# How much of the exchange hole lies within 5 bohr?

The sums for the uniform electron gas came out today. They are exchange only, for a spin-unpolarized gas with plane-wave orbitals and no correlation. Around each electron, others of the same spin are depleted. This exchange hole is missing exactly one electron in total, and its attraction is the exchange energy. Each curve adds up that energy from the centre outward.

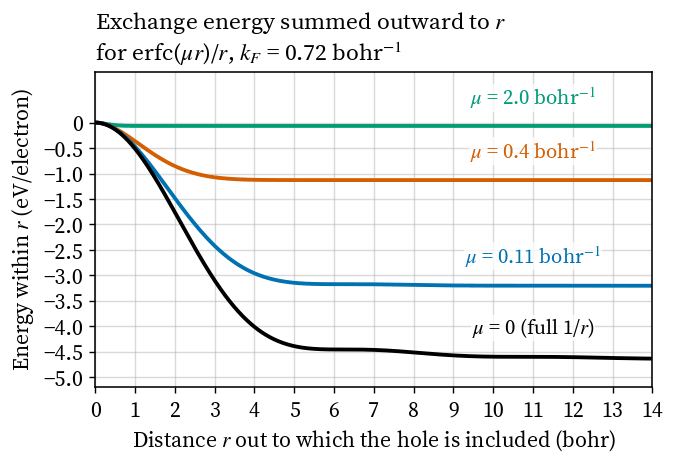

What caught my eye is how early the black curve levels off. Summed to infinity, the full Coulomb case must reach the Dirac value, −4.68 eV. Reading the black curve at 5 bohr, I find only about 6% of that still to come.

So is 94% of the hole inside 5 bohr as well? Not necessarily. Charge far out counts for little in a sum weighted by $1/r$. My guess is that a good part of the hole sits outside, contributing little energy. The hole's charge isn't plotted, but I think two of the curves contain it.

**The idea.** All four curves use the same orbitals, so they share the same hole. Only the interaction changes. Going from black to blue removes the long-range piece $\mathrm{erf}(\mu r)/r$, with $\mu = 0.11$ bohr⁻¹. Unlike $1/r$, this piece is almost flat near the centre, where it equals $2\mu/\sqrt{\pi}$. A flat interaction doesn't care where the charge sits; it simply counts it. The vertical gap between black and blue at $r$ should therefore be nearly proportional to the hole charge within $r$.

**The scale.** Exchange energy carries a factor ½, so one whole electron of hole in a perfectly flat interaction would give

$$\frac{\mu}{\sqrt{\pi}} = \frac{0.11}{1.772} = 0.0621\ \text{hartree} = 1.69\ \text{eV}.$$

**The sum at 5 bohr.** I read a gap of about 1.25 eV there. If the removed piece were flat all the way out, the enclosed charge would be

$$\frac{1.25}{1.69} = 0.74.$$

It does sag a little. At 5 bohr it has dropped to 0.91 of its central value. If all the enclosed charge felt that weakest value, I would need more of it:

$$\frac{1.25}{0.91 \times 1.69} = 0.81.$$

The truth has to lie between the two, apart from my reading error of perhaps 0.05 eV, which shifts either end by about 0.03. So roughly a fifth to a quarter of the hole is outside 5 bohr, and it supplies only about 6% of the energy. The guess holds.

**Does the outside part make sense on its own?** The black curve still has about 0.3 eV to go after 5 bohr. A charge $q$ of hole at distance $d$ contributes $13.6\,q/d$ in size (eV, with $d$ in bohr). With $q$ between 0.19 and 0.26,

$$d = \frac{13.6\,q}{0.3} \approx 9\ \text{to}\ 12\ \text{bohr}.$$

That is an effective distance, averaged through $1/r$, and it is about twice the radius where I made the cut. The missing charge isn't huddled just outside 5 bohr; it is spread through a long tail. This fits the known form of the hole in this gas: the sharp edge of the Fermi sphere leaves a depletion that falls, on average, only as $1/r^4$. Multiply by the area of a shell and the charge per unit radius falls as $1/r^2$. Beyond a radius $R$, such a tail has an effective distance of $2R$, here 10 bohr.

**To keep for later.** The black–blue gap works as a charge meter, so it can also give the radius that holds half the hole. Half of 1.69 eV, less a few per cent for the sag, is a little over 0.8 eV. Slide a ruler along the two curves until they stand that far apart, and read $r$ below it.